TRANSIT TIME FROM THE RECIPROCAL-CURRENT PLOT OF A COOLED SiGe TRANSISTOR

Solution key, 20 marks

QUESTION

A model SiGe bipolar transistor is held at 77 K. Its emitter lead has resistance RE and its collector lead has resistance RC. The intrinsic device between them has junction capacitances Cje (base–emitter) and Cjc (base–collector) and a forward transit time τF. Bias stays below high injection: the collector current is IC = IS exp(VBE/VT), with VT = kT/q and VBE the internal base–emitter voltage, and the stored minority charge is τF IC with constant τF. Temperature, resistances and junction capacitances are the same at every current. The Early effect, substrate capacitance and, until part (e), the dc base current are left out.

(a) Find the short-circuit current gain h21(s) from the node equations. [5]
(b) Show that 1/(2π fT) is a straight line in 1/IC. [4]
(c) Evaluate the line at three currents. [3]
(d) Recover τF from two readings, and show what the plot alone leaves undetermined. [4]
(e) Compare the line with the result for a finite dc current gain and for a bias-dependent Cje. [4]

Assumed model parameters: τF = 0.5 ps, Cje = 12 fF, Cjc = 8 fF, RE = 5 Ω, RC = 15 Ω.

CONVENTIONS

Small-signal quantities vary as exp(st), with s = jω. The currents ib and ic flow into the base and collector terminals. The outer ends of RE and RC are both at ground, so the output is short-circuited, and h21 = ic/ib.

The low-frequency expansion 1/h21 = 1/β0 + sτ + … defines a one-pole gain with the high-frequency asymptote |h21| = 1/(ωτ). The cutoff frequency fT is the frequency at which this asymptote equals 1. Hence

1/(2π fT) = τ = d(1/h21)/ds at s = 0.

If 1/β0 = 0, this is the same as fT = lim f |h21| for f → 0.

SOLUTION

(a) Three nodes, one gain [5 marks]

Differentiating the collector current gives the transconductance gm = IC/VT. Differentiating the stored charge gives the diffusion capacitance τF gm. The base–emitter admittance is therefore

y = s(gm τF + Cje).

Let vb, vc and ve be the internal node voltages, and let u = vb − ve. Current balance at the base and collector nodes gives

ib = y u + s Cjc (vb − vc)   (1)
ic = gm u − s Cjc (vb − vc)   (2)

Adding them removes Cjc:

ib + ic = Y u, with Y = gm + y.   (3)

The lead resistances fix the other two voltages: vc = −RC ic and ve = RE (ib + ic). With R = RE + RC,

vb − vc = u + RE ib + R ic.   (4)

Insert (4) into (1), replace u by (ib + ic)/Y, and multiply by Y:

Y ib = (y + s Cjc)(ib + ic) + s Cjc Y (RE ib + R ic).

Collect the terms in ib and ic, using Y − y = gm:

ib [gm − s Cjc (1 + RE Y)] = ic [y + s Cjc (1 + R Y)].

The reciprocal gain is therefore

1/h21 = [y + s Cjc (1 + R Y)] / [gm − s Cjc (1 + RE Y)].   (5)

A resistance in series with the base terminal carries the imposed current ib and enters none of equations (1) to (4), so it does not change h21.

Marks: 2 for equations (1) and (2), 1 for the lead voltages, 2 for the elimination.

(b) The straight line [4 marks]

As s → 0, y vanishes in proportion to s. The numerator of (5) then starts at first order in s, so its denominator is needed at zeroth order, where it equals gm, and Y may be replaced by gm. This gives

τ = [gm τF + Cje + Cjc (1 + R gm)] / gm.

Dividing out and inserting gm = IC/VT:

1/(2π fT) = τF + (RE + RC) Cjc + (VT/IC)(Cje + Cjc).   (6)

No term has been dropped after the definition of fT, so (6) is exact for this circuit. Plotted against 1/IC it has

slope m = VT (Cje + Cjc),
intercept b = τF + (RE + RC) Cjc.

Each of the five parameters τF, Cje, Cjc, RE and RC contributes to (6). 

The origin of the resistive term can be read from (4). The collector signal current moves the internal collector by −RC ic and the internal emitter by RE ic. Both shifts add to the voltage across Cjc, which is why the two resistances appear as a sum. The charging current through this path is proportional to ic, so its delay R Cjc does not depend on bias.

Marks: 2 for the limit, 1 for the line, 1 for naming slope and intercept.

(c) Numbers [3 marks]

At 77 K the thermal voltage is VT = 6.64 mV. The slope is

m = 0.133 ps mA,

and the intercept is

b = 0.5 ps + 0.160 ps = 0.660 ps.

Equation (6) then gives:

IC = 0.25 mA: 1/IC = 4 per mA, 1/(2π fT) = 1.191 ps, fT = 133.7 GHz
IC = 0.5 mA: 1/IC = 2 per mA, 1/(2π fT) = 0.9254 ps, fT = 172.0 GHz
IC = 2 mA: 1/IC = 0.500 per mA, 1/(2π fT) = 0.7264 ps, fT = 219.1 GHz

The first row can be checked without (5) or (6). Solving the three node equations numerically at f = 100 MHz gives f |h21| = 133.7 GHz, which agrees with the tabulated fT to within one part in a million.

Marks: 1 for VT at the stated temperature, 1 for slope and intercept, 1 for the table.

(d) Extraction and its limit [4 marks]

Let τ1 and τ2 be the values of 1/(2π fT) at currents I1 and I2. Two points fix the line:

m = I1 I2 (τ1 − τ2)/(I2 − I1),
b = (I2 τ2 − I1 τ1)/(I2 − I1).

The first and last rows of the table give m = 0.133 ps mA and b = 0.660 ps. The middle row lies on the same line.

The slope yields the total junction capacitance,

Cje + Cjc = m/VT = 20 fF.

The thermal voltage must be taken at the device temperature. With VT at 300 K, the same slope would give 5.13 fF, which is too small by the ratio of the two temperatures.

Once R and Cjc are known, the transit time follows from the intercept:

τF = b − (RE + RC) Cjc = 0.500 ps.

Reading the whole intercept as τF would overstate the transit time by 32 %.

1/(2π fT) from equation (6) is plotted against 1/IC at 77 K, once with RE = 5 Ω and RC = 15 Ω and once with RE = RC = 0; both lines have τF = 0.5 ps, Cje = 12 fF and Cjc = 8 fF. The lines are parallel, and only the one without lead resistance meets the vertical axis at τF. The other lies higher by the resistive delay of 0.160 ps at every current.

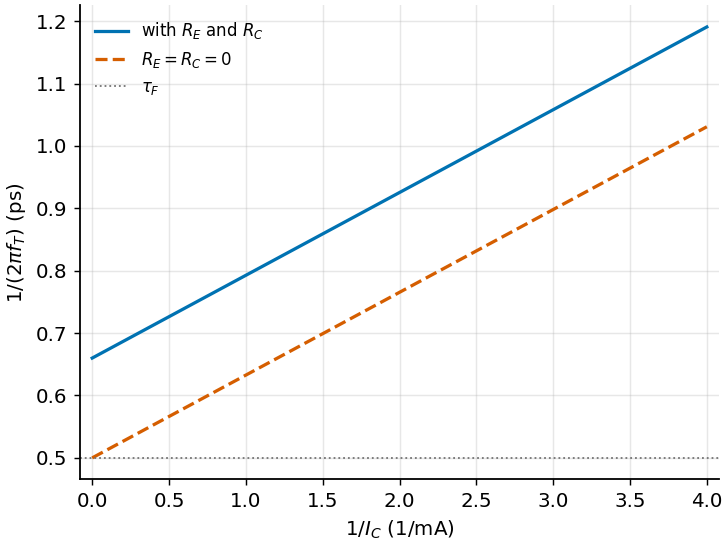

The plot alone cannot remove this ambiguity. Move a capacitance δ from the emitter junction to the collector junction and shorten the transit time to compensate:

Cje → Cje − δ, Cjc → Cjc + δ, τF → τF − (RE + RC) δ.

The sum Cje + Cjc is unchanged. The intercept changes by −(RE + RC) δ + (RE + RC) δ = 0. Both transistors therefore have the same fT at every current. For δ = 2 fF, the second transistor has Cje = 10 fF, Cjc = 10 fF and τF = 0.460 ps. The intercept thus contains the transit time but does not by itself determine it.

Marks: 1 for slope and intercept, 1 for the capacitance, 1 for the corrected τF, 1 for the ambiguity.

(e) Comparison with less restricted cases [4 marks]

Finite dc current gain. Let the dc base current be IC/β with constant β. The base–emitter admittance becomes

y = gm/β + s(gm τF + Cje).

Equation (5) still holds, because its derivation did not use the form of y. Its numerator now has the zeroth-order part gm/β, so the first-order part of the denominator also contributes. Differentiating (5) at s = 0 gives

τ = τF + R Cjc + (VT/IC)(Cje + Cjc) + (Cjc/β)[R + RE (1 + 1/β) + VT/IC].   (7)

The plot remains straight. Its intercept rises by (Cjc/β)[R + RE (1 + 1/β)], and its slope rises by VT Cjc/β. For an assumed β = 200, the intercept rises by 1.00 fs, or 0.152 % of its value in (c), and the capacitance inferred from the slope rises by 0.0400 fF. As β → ∞, equation (7) returns to (6).

Bias-dependent emitter capacitance. Return to zero dc base current and let Cje depend on VBE, with Cjc still constant. Write x = 1/IC. Since VBE = −VT ln(x IS), a change of current changes the capacitance as

dCje/dx = −(VT/x) dCje/dVBE.

The tangent to the plot at x has the intercept τ − x dτ/dx. Inserting (6) gives

tangent intercept = τF + R Cjc + (VT²/IC) dCje/dVBE.   (8)

When Cje increases with VBE, the last term is positive and the tangent overstates the constant-capacitance intercept. For an assumed dCje/dVBE = 20 fF/V at IC = 0.5 mA, the excess is 1.76 fs. It vanishes when Cje is constant, which is the premise under which (6) is a straight line.

Marks: 2 for equation (7), 2 for equation (8).

FINAL ANSWER

With zero dc base current, constant τF, constant junction capacitances and IC = IS exp(VBE/VT), the three-node model gives

1/(2π fT) = τF + (RE + RC) Cjc + (VT/IC)(Cje + Cjc).

Its slope against 1/IC is VT (Cje + Cjc). Its intercept is τF + (RE + RC) Cjc, from which the resistive delay must be subtracted to obtain the transit time.